\section*{Carrier density induced in a two-dimensional semiconductor by a low-work-function semimetal contact}

\subsection*{1. Premises and conventions}

SI units. The elementary charge is $e>0$, so an electron at electrostatic potential $\phi$ has potential energy $-e\phi$. Densities $n$ are electrons per unit area. The normal coordinate $z$ points from the semimetal to the layer.

\begin{enumerate}
\item \textbf{Geometry.} The semimetal fills $z<0$. A gap of thickness $d$ and absolute permittivity $\varepsilon$ fills $0<z<d$. The charge gained by the layer lies in the plane $z=d$. Everything is uniform along the interface, and there is no gate and no other external charge.
\item \textbf{Semimetal.} It is a perfect conductor and an electron reservoir: its surplus charge lies in the plane $z=0$, and its Fermi level $E_F$ does not move when electrons leave. Section 8 relaxes the first part.
\item \textbf{Layer.} Before contact it is neutral, its valence band is full and its conduction band is empty. There are no gap states. The conduction band has a single edge $E_c$, an isotropic effective mass $m$ and a degeneracy $g$, which counts spin and valleys together. Section 7 adds a second edge.
\item \textbf{Rigid bands.} Charge transfer shifts the bands of the layer by the electrostatic energy at $z=d$ and does not change their shape. Exchange and correlation shifts are left out of the model.
\item \textbf{No intrinsic dipole.} Before charge transfer the vacuum levels of semimetal and layer coincide.
\item \textbf{Equilibrium at $T=0$.} Electrons can cross the gap until the two sides share one Fermi level. Section 9 treats $T>0$.
\end{enumerate}

Let $W$ be the work function of the semimetal and $\chi$ the electron affinity of the neutral layer. With a common vacuum level $E_{\rm vac}$, the Fermi level is $E_{\rm vac}-W$ and the band edge is $E_{\rm vac}-\chi$. The Fermi level therefore lies above the edge by
\begin{equation}
\Delta=\chi-W .
\label{eq:delta}
\end{equation}
``Low work function'' means $W<\chi$, that is $\Delta>0$. Empty conduction states then lie below the semimetal Fermi level, and electrons flow into the layer.

The task is to find the density $n$ at which the flow stops. Two effects oppose it: added electrons must occupy higher and higher band states, and the transferred charge lifts the whole band.

\subsection*{2. Filling the band}

Take a square of the layer with area $S$ and periodic boundary conditions. Allowed wave vectors form a grid with one point per area $(2\pi)^2/S$ of $k$-space, and each point carries $g$ states. For large $S$ the sum over points becomes an integral. At $T=0$ all states up to a Fermi wave vector $k_F$ are filled, so
\begin{equation}
n=\frac{g}{(2\pi)^2}\int_0^{k_F}2\pi k\,dk=\frac{g k_F^2}{4\pi}.
\label{eq:count}
\end{equation}
Write $\mu=E_F-E_c$ for the height of the Fermi level above the edge. For a parabolic band $\mu=\hbar^2k_F^2/(2m)$, hence $k_F^2=2m\mu/\hbar^2$. Insertion into \eqref{eq:count} gives
\begin{equation}
n=D\mu,\qquad D=\frac{g m}{2\pi\hbar^2}\qquad(\mu\ge 0).
\label{eq:dos}
\end{equation}
$D$ is the density of states per area and energy. It does not depend on energy, so $\mu$ is linear in $n$:
\begin{equation}
\mu=\frac{n}{D}.
\label{eq:mu}
\end{equation}
For $\mu<0$ the band is empty at $T=0$ and $n=0$.

\subsection*{3. Lifting the band}

The layer has gained $n$ electrons per area, so its sheet charge is $-en$. These electrons came from the semimetal, whose surface charge is $+en$.

\textbf{Field beyond the layer.} Apply Gauss's law to a flat box with one face inside the conductor and the other at $z>d$. The field vanishes inside the conductor, and the enclosed charge is $en-en=0$. The field beyond the layer is therefore zero.

\textbf{Field in the gap.} Now let the outer face lie in the gap. The enclosed charge per area is $+en$, and
\begin{equation}
\varepsilon F_z=en\quad\Longrightarrow\quad F_z=\frac{en}{\varepsilon}.
\label{eq:field}
\end{equation}
The field points from the positive semimetal to the negative layer, as it must.

\textbf{Energy shift.} The potential difference is
\begin{equation}
\phi(d)-\phi(0)=-\int_0^dF_z\,dz=-\frac{end}{\varepsilon}.
\label{eq:pot}
\end{equation}
An electron in the layer gains the energy $-e[\phi(d)-\phi(0)]$. The upward shift of the band edge relative to the semimetal is
\begin{equation}
U=Bn,\qquad B=\frac{e^2d}{\varepsilon}.
\label{eq:shift}
\end{equation}
If the permittivity varies across the gap, the displacement $en$ is still uniform there and the field is $en/\varepsilon(z)$. The same integration then replaces $d/\varepsilon$ by $\int_0^d dz/\varepsilon(z)$.

\subsection*{4. Equilibrium}

Before transfer the edge lies at $E_F-\Delta$. After transfer it lies at
\begin{equation}
E_c=E_F-\Delta+Bn .
\label{eq:edge}
\end{equation}
The Fermi level of the layer equals that of the semimetal, so its height above the edge is
\begin{equation}
\mu=E_F-E_c=\Delta-Bn .
\label{eq:balance}
\end{equation}
The band filling \eqref{eq:mu} requires $\mu=n/D$. Equating the two expressions,
\begin{equation}
\frac{n}{D}+\frac{e^2d}{\varepsilon}\,n=\Delta ,
\label{eq:linear}
\end{equation}
and therefore
\begin{equation}
\boxed{\,n=\frac{\Delta}{\dfrac{1}{D}+\dfrac{e^2d}{\varepsilon}}\,},\qquad
E_F-E_c=\frac{n}{D}=\frac{\Delta}{1+e^2dD/\varepsilon}.
\label{eq:main}
\end{equation}

\textbf{Consistency.} For $\Delta>0$ the second expression is positive. The Fermi level lies inside the band, so the use of the branch $\mu\ge0$ in \eqref{eq:dos} was justified.

\textbf{Uniqueness.} The left side of \eqref{eq:linear} increases strictly with $n$, so there is one solution with $n>0$. The empty band, $n=0$, would require $\mu=\Delta\le0$ and is excluded.

\textbf{Opposite sign.} For $\Delta\le0$ an empty conduction band satisfies \eqref{eq:balance} with $\mu=\Delta\le 0$. The contact then induces no conduction electrons at $T=0$.

\subsection*{5. The same result from the energy}

The equilibrium density must also minimise the energy. Let $\Omega(n)$ be the energy per area after transfer of $n$ electrons, relative to the uncharged state. It has three parts.

\begin{itemize}
\item Moving electrons from the semimetal Fermi level to the unshifted band edge changes the energy by $-\Delta n$.
\item Filling the band costs kinetic energy. The next electron enters at height $n'/D$ above the edge, so the cost is $\int_0^n(n'/D)\,dn'=n^2/(2D)$.
\item The field in the gap stores $\tfrac12\varepsilon F_z^2d=e^2n^2d/(2\varepsilon)=Bn^2/2$.
\end{itemize}

Their sum is
\begin{equation}
\Omega(n)=-\Delta n+\frac{n^2}{2D}+\frac{e^2d}{2\varepsilon}n^2 .
\label{eq:omega}
\end{equation}
Setting $d\Omega/dn=0$ reproduces \eqref{eq:linear}. The second derivative $1/D+B$ is positive, so the stationary point is a minimum. At this point the two quadratic terms together equal $\Delta n/2$, and
\begin{equation}
\Omega_{\min}=-\frac{\Delta n}{2}.
\label{eq:omin}
\end{equation}
The transfer lowers the energy. The factor $1/2$ in the field energy matters: the last electron to cross meets the full shift $Bn$, while the average over the charging process is $Bn/2$.

\subsection*{6. Capacitances, a length and two limits}

Equation \eqref{eq:linear} splits $\Delta$ into a band-filling part $n/D$ and an electrostatic part $Bn$. Define two capacitances per area,
\begin{equation}
C_q=e^2D,\qquad C_g=\frac{\varepsilon}{d}.
\label{eq:cap}
\end{equation}
Dividing \eqref{eq:linear} by $e$ gives
\begin{equation}
en\left(\frac1{C_q}+\frac1{C_g}\right)=\frac{\Delta}{e}.
\label{eq:series}
\end{equation}
The transferred charge is that of two capacitors in series under the voltage $\Delta/e$. $C_q$ is the quantum capacitance of the layer, and $C_g$ is the geometric capacitance of the gap.

The two are equal when the gap has the thickness
\begin{equation}
\ell=\frac{\varepsilon}{e^2D}=\frac{2\pi\varepsilon\hbar^2}{g m e^2}=\frac{a^*}{2g},
\qquad a^*=\frac{4\pi\varepsilon\hbar^2}{me^2},
\label{eq:ell}
\end{equation}
where $a^*$ is the Bohr radius for mass $m$ and permittivity $\varepsilon$. Since $BD=d/\ell$, the result becomes
\begin{equation}
n=\frac{D\Delta}{1+d/\ell},\qquad \frac{E_F-E_c}{\Delta}=\frac{1}{1+d/\ell}.
\label{eq:scaled}
\end{equation}

\textbf{Thin gap,} $d/\ell\to0$: $n\to D\Delta$. The band fills up to the original semimetal Fermi level without being lifted.

\textbf{Thick gap,} $d/\ell\to\infty$: $n\,d\to\varepsilon\Delta/e^2$. Nearly all of $\Delta$ drops across the gap, and the density of states leaves the leading term.

Both terms in the denominator of $n$ in \eqref{eq:main} are positive, so $n$ is smaller than $D\Delta$ and smaller than $\varepsilon\Delta/(e^2d)$ for every $d>0$. A larger density of states raises $n$ but cannot take it past the second bound.

The passage from the thin-gap to the thick-gap limit in \eqref{eq:scaled} is plotted as $n/(D\Delta)$ against $d/\ell$, with $D$, $\Delta$ and $\varepsilon$ held fixed. The full result stays below both limits and approaches one of them at each end. The limits cross at $d=\ell$, where the density is half of $D\Delta$.

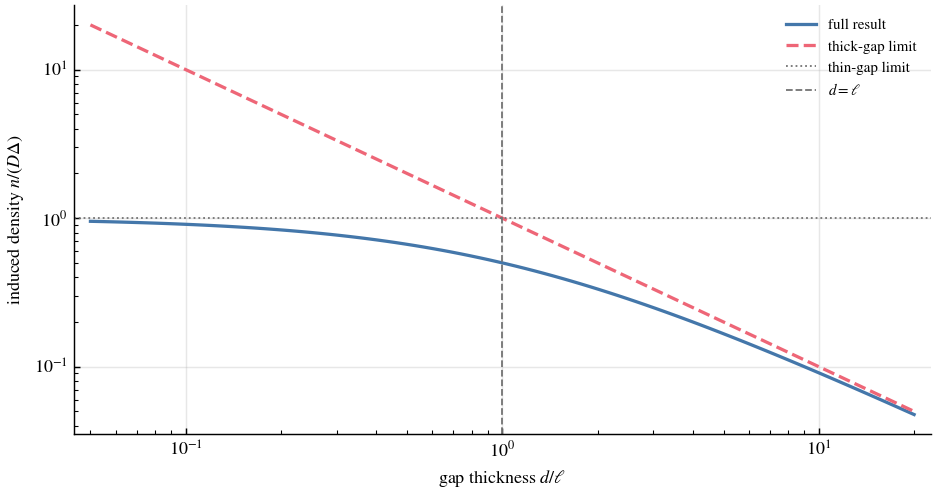

\subsection*{7. A second band edge}

Let another conduction edge lie $\delta>0$ above the first, with density of states $D'$. It stays empty at $T=0$ if $\mu\le\delta$. With \eqref{eq:scaled} this condition reads
\begin{equation}
\Delta\le\delta\left(1+\frac{d}{\ell}\right).
\label{eq:cond}
\end{equation}
The electrostatic shift thus lets $\Delta$ exceed $\delta$ before the second edge fills.

If \eqref{eq:cond} is violated, both edges hold electrons and
\begin{equation}
n=D\mu+D'(\mu-\delta).
\label{eq:two}
\end{equation}
The electrostatic balance $\mu=\Delta-Bn$ is unchanged. Inserting \eqref{eq:two} and collecting $\mu$,
\begin{equation}
\mu\,[1+B(D+D')]=\Delta+BD'\delta ,
\end{equation}
\begin{equation}
\mu=\frac{\Delta+BD'\delta}{1+B(D+D')},\qquad
n=\frac{(D+D')\Delta-D'\delta}{1+B(D+D')}.
\label{eq:twores}
\end{equation}
The second expression follows from $n=(\Delta-\mu)/B$. At equality in \eqref{eq:cond} the first gives $\mu=\delta$, so the two regimes join continuously.

\subsection*{8. Finite screening length in the semimetal}

Replace the surface charge at $z=0$ by a charge density in $z<0$ that responds linearly to the potential, measured from the deep bulk:
\begin{equation}
\rho=-\frac{\varepsilon_s}{\lambda^2}\,\phi .
\end{equation}
Here $\varepsilon_s$ is the background permittivity and $\lambda$ the screening length. Poisson's equation becomes $\phi''=\phi/\lambda^2$. The solution that vanishes in the bulk is $\phi=\phi_0e^{z/\lambda}$.

The total charge per area must be $+en$:
\begin{equation}
\int_{-\infty}^0\rho\,dz=-\frac{\varepsilon_s\phi_0}{\lambda}=en
\quad\Longrightarrow\quad \phi_0=-\frac{en\lambda}{\varepsilon_s}.
\label{eq:screen}
\end{equation}
The potential falls by $en\lambda/\varepsilon_s$ between bulk and surface, and by a further $end/\varepsilon$ across the gap. Both drops raise the electron energy in the layer. With the intrinsic surface step in $W$ held fixed, \eqref{eq:main} keeps its form with
\begin{equation}
B\;\to\;e^2\left(\frac{d}{\varepsilon}+\frac{\lambda}{\varepsilon_s}\right).
\label{eq:bs}
\end{equation}
Imperfect screening therefore lowers the induced density. The perfect conductor is the case $\lambda\to0$.

\subsection*{9. Approach to zero temperature}

Keep the single band, continue its parabola to all energies, and hold $\Delta$ and $B$ fixed. Filling with the Fermi function gives
\begin{equation}
n_T=D\int_0^\infty\frac{dE}{1+e^{(E-\mu_T)/k_BT}}
=Dk_BT\ln\!\left(1+e^{\mu_T/k_BT}\right),
\label{eq:nT}
\end{equation}
with $\mu_T=\Delta-Bn_T$ as before. Take $e^{\mu_T/k_BT}$ out of the logarithm:
\begin{equation}
\frac{n_T}{D}=\mu_T+k_BT\ln\!\left(1+e^{-\mu_T/k_BT}\right).
\end{equation}
Eliminating the first $\mu_T$ on the right and subtracting \eqref{eq:linear},
\begin{equation}
n_T-n=\frac{k_BT\ln\!\left(1+e^{-\mu_T/k_BT}\right)}{1/D+B}>0 .
\label{eq:diff}
\end{equation}
If $\mu_T\ge0$, the logarithm is at most $\ln2$, and division by $n$ yields
\begin{equation}
0<\frac{n_T-n}{n}\le\frac{k_BT\ln2}{\Delta}.
\label{eq:bound}
\end{equation}

The condition $\mu_T\ge0$ can be written in given quantities. Equilibrium requires
\begin{equation}
\mu_T+BDk_BT\ln\!\left(1+e^{\mu_T/k_BT}\right)=\Delta .
\end{equation}
The left side increases strictly with $\mu_T$ and equals $BDk_BT\ln2$ at $\mu_T=0$. Hence $\mu_T\ge0$ holds if and only if $\Delta\ge(d/\ell)k_BT\ln2$. For any fixed $\Delta>0$ this is met at low enough temperature, and \eqref{eq:bound} then shows that $n_T\to n$ as $T\to0$.

\subsection*{10. Illustration: bismuth on monolayer WS$_2$}

The contact is modelled by the premises of Section 1 at $T=0$. All electronic and interface parameters are assumed:
\begin{itemize}
\item level offset before transfer $\Delta=$ 0.1 eV;
\item effective mass 0.3 $m_e$ and degeneracy $g=$ 2;
\item distance between the charge planes $d=$ 0.4 nm, with relative permittivity 2 in the gap;
\item second conduction edge at $\delta=$ 30 meV above the first.
\end{itemize}

\textbf{Density of states.} Equation \eqref{eq:dos} gives $D=$ 1.25 × 10¹⁴ eV$^{-1}$\,cm$^{-2}$.

\textbf{Denominator.} The band-filling term is $1/D=$ 7.98 × 10⁻¹⁵ eV\,cm$^2$. The electrostatic term is $e^2d/\varepsilon=$ 3.62 × 10⁻¹⁴ eV\,cm$^2$, the larger of the two. Equivalently, the length $\ell=$ 0.0882 nm is smaller than $d$.

\textbf{Density.} Equation \eqref{eq:main} gives
\begin{center}
$n=$ 2.26 × 10¹² cm$^{-2}$.
\end{center}

\textbf{Energies.} The Fermi level lies $n/D=$ 18.1 meV above the conduction edge. The edge has been lifted by $Bn=$ 81.9 meV. The two add up to $\Delta$, and the Fermi level stays below the assumed second edge, so the single-edge formula applies within the model.

\textbf{Field.} Equation \eqref{eq:field} gives a gap field of 0.205 V/nm.

\textbf{Electrons per formula unit.} The compiled in-plane lattice constant of bulk 2H-WS$_2$ is $a=$ 3.153 \AA{} at 300 K (arXiv:1605.07067). The monolayer is assumed to keep this value. Its hexagonal cell has the area $A_c=a^2\sin 120^\circ=\sqrt3\,a^2/2$ and holds one formula unit. The contact thus supplies $nA_c=$ 0.00195 electrons per formula unit, or one electron for every 513 formula units of the model layer.